\section*{Transient localisation: from mobility data back to the slow mode}

\subsection*{1. Premises and conventions}

Holes move in a model molecular crystal, set up as the channel of a TIPS-pentacene transistor. Intermolecular modes modulate the transfer integrals. Frozen in place, they act as static disorder; their slow motion removes the memory of that disorder after a time $\tau$. All parameters belong to the model, not to the compound.

Conventions: $x$ and $v=\dot x$ are the hole's position and velocity operators along the channel, $e>0$ is the elementary charge, $k$ is Boltzmann's constant, and $\langle\cdot\rangle$ averages over thermal equilibrium and over disorder. The carriers are independent and nondegenerate. The symmetrised velocity correlation function is
\begin{equation}
C(t)=\tfrac12\langle v(t)v(0)+v(0)v(t)\rangle .
\end{equation}
The Kubo formula at zero frequency, for a convergent time integral, gives
\begin{equation}
\mu=\frac{e}{kT}\,D,\qquad D=\int_0^\infty C(t)\,dt .
\label{kubo}
\end{equation}

\subsection*{2. Mobility from the spread in static disorder}

Subscript 0 marks the frozen crystal. Its squared spread is
\begin{equation}
S_0(t)=\langle[x(t)-x(0)]^2\rangle_0
=\int_0^t\!\!\int_0^t C_0(t'-t'')\,dt'dt''
=2\int_0^t (t-s)\,C_0(s)\,ds .
\end{equation}
Stationarity makes $C_0$ an even function of the time difference; this gives the last form. Hence
\begin{equation}
S_0(0)=0,\qquad \dot S_0(0)=0,\qquad \ddot S_0(t)=2C_0(t).
\label{second}
\end{equation}

Premise of transient localisation: mode motion damps the static correlation,
\begin{equation}
C(t)=C_0(t)\,e^{-t/\tau}.
\end{equation}
Insert this in (\ref{kubo}), use (\ref{second}) and integrate by parts twice:
\begin{equation}
D=\frac12\int_0^\infty \ddot S_0\,e^{-t/\tau}dt
=\frac{1}{2\tau^2}\int_0^\infty S_0\,e^{-t/\tau}dt .
\end{equation}
The boundary terms vanish at $t=0$ by (\ref{second}). They vanish at infinity because $|C_0(t)|\le C_0(0)$, so that $S_0\le C_0(0)t^2$ for finite $C_0(0)$. With the exponentially time-averaged squared spread
\begin{equation}
L^2(\tau)=\frac1\tau\int_0^\infty S_0(t)\,e^{-t/\tau}dt
\end{equation}
the result is
\begin{equation}
D=\frac{L^2(\tau)}{2\tau},\qquad \mu=\frac{e\,L^2(\tau)}{2kT\,\tau}.
\label{tl}
\end{equation}

\subsection*{3. A two-parameter model of the frozen crystal}

Let the spread saturate at $\Lambda^2$ on a time scale $t_\ell$. The assumed form is
\begin{equation}
S_0(t)=\Lambda^2\left[1-\left(1+\frac{t}{t_\ell}\right)e^{-t/t_\ell}\right].
\end{equation}
Differentiating twice,
\begin{equation}
C_0(t)=\frac{\Lambda^2}{2t_\ell^2}\left(1-\frac{t}{t_\ell}\right)e^{-t/t_\ell}.
\end{equation}
The correlation starts positive and turns negative at $t=t_\ell$: the hole is scattered back. Its cosine transform,
\begin{equation}
\int_0^\infty C_0(t)\cos\omega t\,dt=\frac{\Lambda^2t_\ell\,\omega^2}{(1+\omega^2t_\ell^2)^2},
\end{equation}
is nonnegative, as a symmetrised autocorrelation requires. It vanishes at $\omega=0$, so the frozen crystal has no dc mobility.

The exponential average is elementary:
\begin{equation}
L(\tau)=\frac{\Lambda\tau}{\tau+t_\ell},\qquad
\mu=\frac{e\Lambda^2}{2kT}\,\frac{\tau}{(\tau+t_\ell)^2}.
\label{model}
\end{equation}
The mobility has its maximum over $\tau$ at $\tau=t_\ell$:
\begin{equation}
\mu_{\max}=\frac{e\Lambda^2}{8kT\,t_\ell}.
\end{equation}

\subsection*{4. Problem}

The following data are made for this exercise and rounded as data are. A calculation with frozen disorder returns $L$ for two trial damping times; a transistor measurement returns $\mu$ at 300 K.

\begin{center}
\begin{tabular}{lll}
quantity & value & standard uncertainty\\ \hline
$L_1=L(\tau_1)$, $\tau_1=$ 50 fs & 1.50 nm & 0.02 nm\\
$L_2=L(\tau_2)$, $\tau_2=$ 500 fs & 2.26 nm & 0.02 nm\\
$\mu$ & 4.9 cm$^2$/(V\,s) & 0.2 cm$^2$/(V\,s)
\end{tabular}
\end{center}

The three errors are independent. Temperature and trial times are taken as free of error. The modes are slow in the sense $\tau>t_\ell$: the hole localises before the disorder changes.

Find $\Lambda$, $t_\ell$ and $\tau$ with their uncertainties. Then find the mode frequency $f$, with the model's identification $\tau=1/(2\pi f)$.

\subsection*{5. Inversion}

\textbf{Frozen crystal.} Equation (\ref{model}) is linear in the form $\tau/L=(\tau+t_\ell)/\Lambda$. Two points fix the line:
\begin{equation}
\Lambda=\frac{L_1L_2(\tau_2-\tau_1)}{\tau_2L_1-\tau_1L_2},\qquad
t_\ell=\frac{\tau_1\tau_2(L_2-L_1)}{\tau_2L_1-\tau_1L_2}.
\end{equation}
Both are positive if $L_1<L_2<L_1\tau_2/\tau_1$, which the data satisfy. The values are $\Lambda=$ 2.39 nm and $t_\ell=$ 29.8 fs.

\textbf{Damping time.} The measured mobility gives $D=kT\mu/e=$ 0.127 cm$^2$/s. Define $\theta=\Lambda^2/(2D)=$ 226 fs. Then (\ref{model}) becomes
\begin{equation}
(\tau+t_\ell)^2=\theta\tau,\qquad
\tau_\pm=\frac{\theta-2t_\ell\pm\sqrt{\theta^2-4\theta t_\ell}}{2}.
\end{equation}
The roots are real for $\theta\ge4t_\ell$, which is the condition $\mu\le\mu_{\max}$. Here $\mu_{\max}=$ 9.30 cm$^2$/(V\,s), and the condition holds.

The product of the roots is $t_\ell^2$, so for $\theta>4t_\ell$ one lies on each side of $t_\ell$. A single mobility cannot tell them apart. They are $\tau_+=$ 161 fs and $\tau_-=$ 5.52 fs. The premise $\tau>t_\ell$ selects $\tau=\tau_+$.

The mobility $\mu$ from (\ref{model}) is plotted against the damping time $\tau$, with $\Lambda=$ 2.39 nm, $t_\ell=$ 29.8 fs and the temperature of 300 K held fixed. The curve crosses the measured value twice, at $\tau_-$ on the rising side of the maximum and at $\tau_+$ on the falling side.

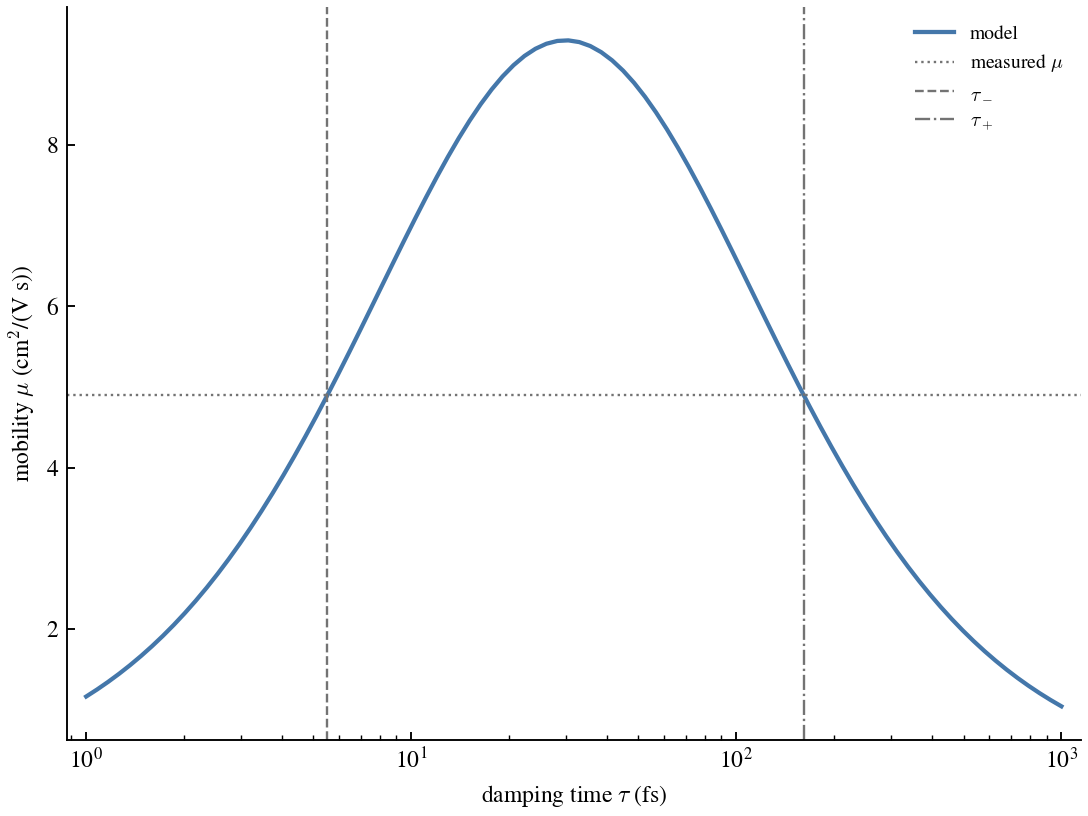

At this $\tau$ the transient localisation length is $L(\tau)=$ 2.02 nm. Put into (\ref{tl}), it returns the measured mobility.

\subsection*{6. How the errors carry through}

Write $\epsilon_i=\delta L_i/L_i$ and $\epsilon_\mu=\delta\mu/\mu$, and keep first order.

\textbf{Frozen-crystal parameters.} From (\ref{model}), $\ln L_i=\ln\Lambda+\ln\tau_i-\ln(\tau_i+t_\ell)$. The difference of the two variations contains $\delta t_\ell$ but not $\delta\Lambda$:
\begin{equation}
\delta t_\ell=\frac{(\tau_1+t_\ell)(\tau_2+t_\ell)}{\tau_2-\tau_1}\,(\epsilon_2-\epsilon_1).
\label{dtl}
\end{equation}
Back-substitution gives
\begin{equation}
\frac{\delta\Lambda}{\Lambda}=\frac{(\tau_2+t_\ell)\epsilon_2-(\tau_1+t_\ell)\epsilon_1}{\tau_2-\tau_1}.
\label{dlam}
\end{equation}
Independent errors add in quadrature. The standard uncertainties are 0.026 nm for $\Lambda$ and 1.5 fs for $t_\ell$.

\textbf{Damping time.} Vary the logarithm of $\mu$ in (\ref{model}):
\begin{equation}
\epsilon_\mu=2\frac{\delta\Lambda}{\Lambda}-\frac{2\,\delta t_\ell}{\tau+t_\ell}
-\frac{\tau-t_\ell}{\tau+t_\ell}\,\frac{\delta\tau}{\tau}.
\end{equation}
Solve for $\delta\tau$ and insert (\ref{dtl}) and (\ref{dlam}):
\begin{equation}
\frac{\delta\tau}{\tau}=g\left[2k_1\epsilon_1+2k_2\epsilon_2-\epsilon_\mu\right],
\qquad g=\frac{\tau+t_\ell}{\tau-t_\ell},
\label{dtau}
\end{equation}
\begin{equation}
k_1=\frac{(\tau_1+t_\ell)(\tau_2-\tau)}{(\tau+t_\ell)(\tau_2-\tau_1)},\qquad
k_2=\frac{(\tau_2+t_\ell)(\tau-\tau_1)}{(\tau+t_\ell)(\tau_2-\tau_1)},\qquad k_1+k_2=1 .
\end{equation}

\textbf{Amplification.} From (\ref{model}), $\mu/\mu_{\max}=4\tau t_\ell/(\tau+t_\ell)^2$, and therefore
\begin{equation}
g=\frac{1}{\sqrt{1-\mu/\mu_{\max}}}.
\end{equation}
The factor tends to 1 for $\tau\gg t_\ell$ and diverges at the mobility maximum, where $\mu$ has no first-order dependence on $\tau$. Here $g=$ 1.45.

\textbf{Budget.} For independent errors with standard uncertainties $u(\cdot)$,
\begin{equation}
\left[\frac{u(\tau)}{\tau}\right]^2=g^2\left\{
4k_1^2\left[\frac{u(L_1)}{L_1}\right]^2+4k_2^2\left[\frac{u(L_2)}{L_2}\right]^2+\left[\frac{u(\mu)}{\mu}\right]^2\right\}.
\end{equation}

\begin{center}
\begin{tabular}{lll}
source & factor on its relative error & contribution to $u(\tau)/\tau$\\ \hline
$L_1$ & $2gk_1=$ 0.915 & 1.2 \%\\
$L_2$ & $2gk_2=$ 1.99 & 1.8 \%\\
$\mu$ & $-g=$ −1.45 & 5.9 \%\\ \hline
total & & 6.3 \%
\end{tabular}
\end{center}

The mobility reading contributes more than the two lengths together. Its relative uncertainty is the one to reduce first.

\textbf{Correlation.} $\Lambda$ and $t_\ell$ share the errors of $L_1$ and $L_2$. Treating them as independent would give 7.1 \% for $\tau$, an overestimate. Equation (\ref{dtau}) avoids this because it refers to the raw data.

A common scale error $\epsilon_1=\epsilon_2=\epsilon$ leaves $t_\ell$ unchanged, changes $\Lambda$ by the fraction $\epsilon$, and changes $\tau$ by the fraction $2g\epsilon$, since $k_1+k_2=1$.

\textbf{Test of linearity.} Hold $L_1$ and $L_2$ fixed and repeat the full inversion with $\mu$ shifted by one standard uncertainty. The lower mobility gives $\tau=$ 171 fs, the higher one 152 fs. Half their separation is 9.58 fs; the linear formula gives 9.57 fs.

\subsection*{7. Answer}

\begin{center}
\begin{tabular}{lll}
parameter & value & standard uncertainty\\ \hline
$\Lambda$ & 2.39 nm & 0.026 nm\\
$t_\ell$ & 29.8 fs & 1.5 fs\\
$\tau$ & 161 fs & 10 fs\\
$f=1/(2\pi\tau)$ & 0.987 THz & 0.062 THz
\end{tabular}
\end{center}

The relative uncertainty of $f$ equals that of $\tau$, because $\delta f/f=-\delta\tau/\tau$.

A separate lattice calculation, also made up for the exercise, places the intermolecular mode at 1.0 THz. This lies within one standard uncertainty of the inferred $f$. The rejected root $\tau_-$ would require 28.8 THz. The lattice datum thus supports the slow branch, which the mobility alone left open.